Recovery by back-diffusion to a perfectly absorbing interface

STATEMENT

Stress of duration t_s creates N(t) = A tⁿ interface traps per area, with n > 0, and each trap releases one hydrogen atom into the dielectric. From the end of stress on, the interface absorbs every atom that reaches it, and each absorbed atom repairs one trap. With x = t_rec/t_s, the fraction of traps left after the recovery time t_rec is

r(x) = (1 + x)ⁿ I_z(n + 1/2, 1/2), z = 1/(1 + x).

Here I_z(a, b) = (1/B(a, b)) ∫₀ᶻ q^(a−1) (1 − q)^(b−1) dq is the regularised incomplete beta function and B is the beta function. Neither the diffusion coefficient D nor the prefactor A, which carries the reaction rates, appears in r.

PREMISES

The dielectric is the half-line y ≥ 0 with the interface at y = 0. It contains no mobile hydrogen at t = 0, D is constant, and hydrogen has no other source or sink. The concentration c(y, t) obeys ∂c/∂t = D ∂²c/∂y². The net flux into the dielectric is J = dN/dt, so N(t) is also the amount of hydrogen per area in it.

The numbers below are for a model gate dielectric with atomic hydrogen, n = 1/4 and t_s = 1000 s.

SMALLEST MODEL: ONE ATOM

Release one atom at y = 0 at time s t_s, where 0 < s < 1. The interface reflects it until t_s and absorbs it afterwards.

1. At the end of stress the atom has the age τ = (1 − s) t_s and the probability density

p(y) = exp(−y²/(4Dτ)) / √(πDτ).

2. An atom at depth y survives the recovery time with probability erf(y/√(4D t_rec)). This function solves the diffusion equation, vanishes at y = 0 and equals 1 for y > 0 at t_rec = 0.

3. Put u = y/√(4Dτ) and b = √(τ/t_rec). The mean survival probability is

S = (2/√π) ∫₀^∞ exp(−u²) erf(bu) du.

Its derivative is

dS/db = (4/π) ∫₀^∞ u exp(−(1 + b²)u²) du = (2/π)/(1 + b²).

Since S = 0 at b = 0,

S(s, x) = (2/π) arctan √((1 − s)/x).

D has cancelled, because both diffusion lengths contain the same factor √D.

4. To represent the stress law, draw the release time with the cumulative probability w = N(s t_s)/N(t_s) = sⁿ. A has cancelled here. Because diffusion is linear, the density of this one atom is c/N(t_s), and its survival probability is the remaining fraction:

r(x) = (2/π) ∫₀¹ arctan √((1 − w^(1/n))/x) dw.

GENERAL PROOF

A reflecting half-line with inflow J has the interface concentration

c(0, t) = ∫₀ᵗ J(t′) / √(πD(t − t′)) dt′.

Multiply by 1/√(t − t′) and integrate once more. The inner integral ∫ dt′/√((t − t′)(t′ − t″)) from t″ to t equals π, hence

N(t) = √(D/π) ∫₀ᵗ c(0, t′) / √(t − t′) dt′.

This holds during stress and during recovery, where J is negative.

During stress, J = nA tⁿ⁻¹ gives

c(0, t) = nA B(n, 1/2) t^(n−1/2) / √(πD).

During recovery c(0, t) = 0, so the integral for N(t_s + t_rec) stops at t_s. With t′ = (t_s + t_rec) q and n B(n, 1/2) B(n + 1/2, 1/2) = π it becomes

N(t_s + t_rec) = A (t_s + t_rec)ⁿ I_z(n + 1/2, 1/2).

Division by A t_sⁿ proves the statement.

The exponent for atomic hydrogen follows from the same c(0, t). If the interface reaction is in local equilibrium and few of the bonds are broken, N(t) c(0, t) is constant during stress. This product varies as t^(2n−1/2), so n = 1/4.

COMPARISON WITH NUMBERS

The substitution q = sin²θ turns the general formula into

r(x) = (1 + x)ⁿ (2/B(n + 1/2, 1/2)) ∫₀^Θ sin²ⁿθ dθ, Θ = arctan(1/√x).

As n → 0 this becomes (2/π) arctan(1/√x) = S(0, x), the result for one atom released at the start of stress.

For n = 1/4 the values are:

t_rec = 10 s, x = 0.010: S(0, x) = 0.9365; one-atom average 0.9192; general formula 0.9192.

t_rec = 100 s, x = 0.10: S(0, x) = 0.8050; one-atom average 0.7644; general formula 0.7644.

t_rec = 1000 s, x = 1.0: S(0, x) = 0.5000; one-atom average 0.4505; general formula 0.4505.

t_rec = 10000 s, x = 10: S(0, x) = 0.1950; one-atom average 0.1712; general formula 0.1712.

The average lies below S(0, x) because atoms released later have had less time to diffuse away, and S falls as s grows.

Step 4 of the one-atom model, the average over release times, is plotted as r(x) for n = 1/4, together with S(s, x) for single atoms released at s = 0, 1/2 and 9/10. The later the release, the lower the curve, and the average runs between the curves for s = 0 and s = 1/2.

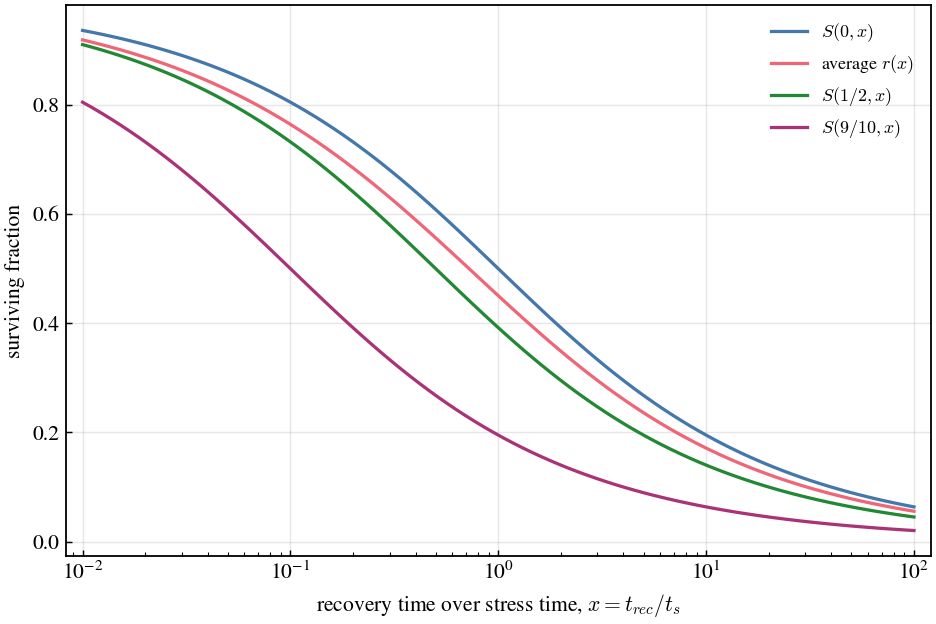

Half of the traps are repaired at x = 0.724, which is t_rec = 724 s after this stress. Under the stated premises, a stress ten times as long makes this time ten times as long, since r depends on the two durations through their ratio alone.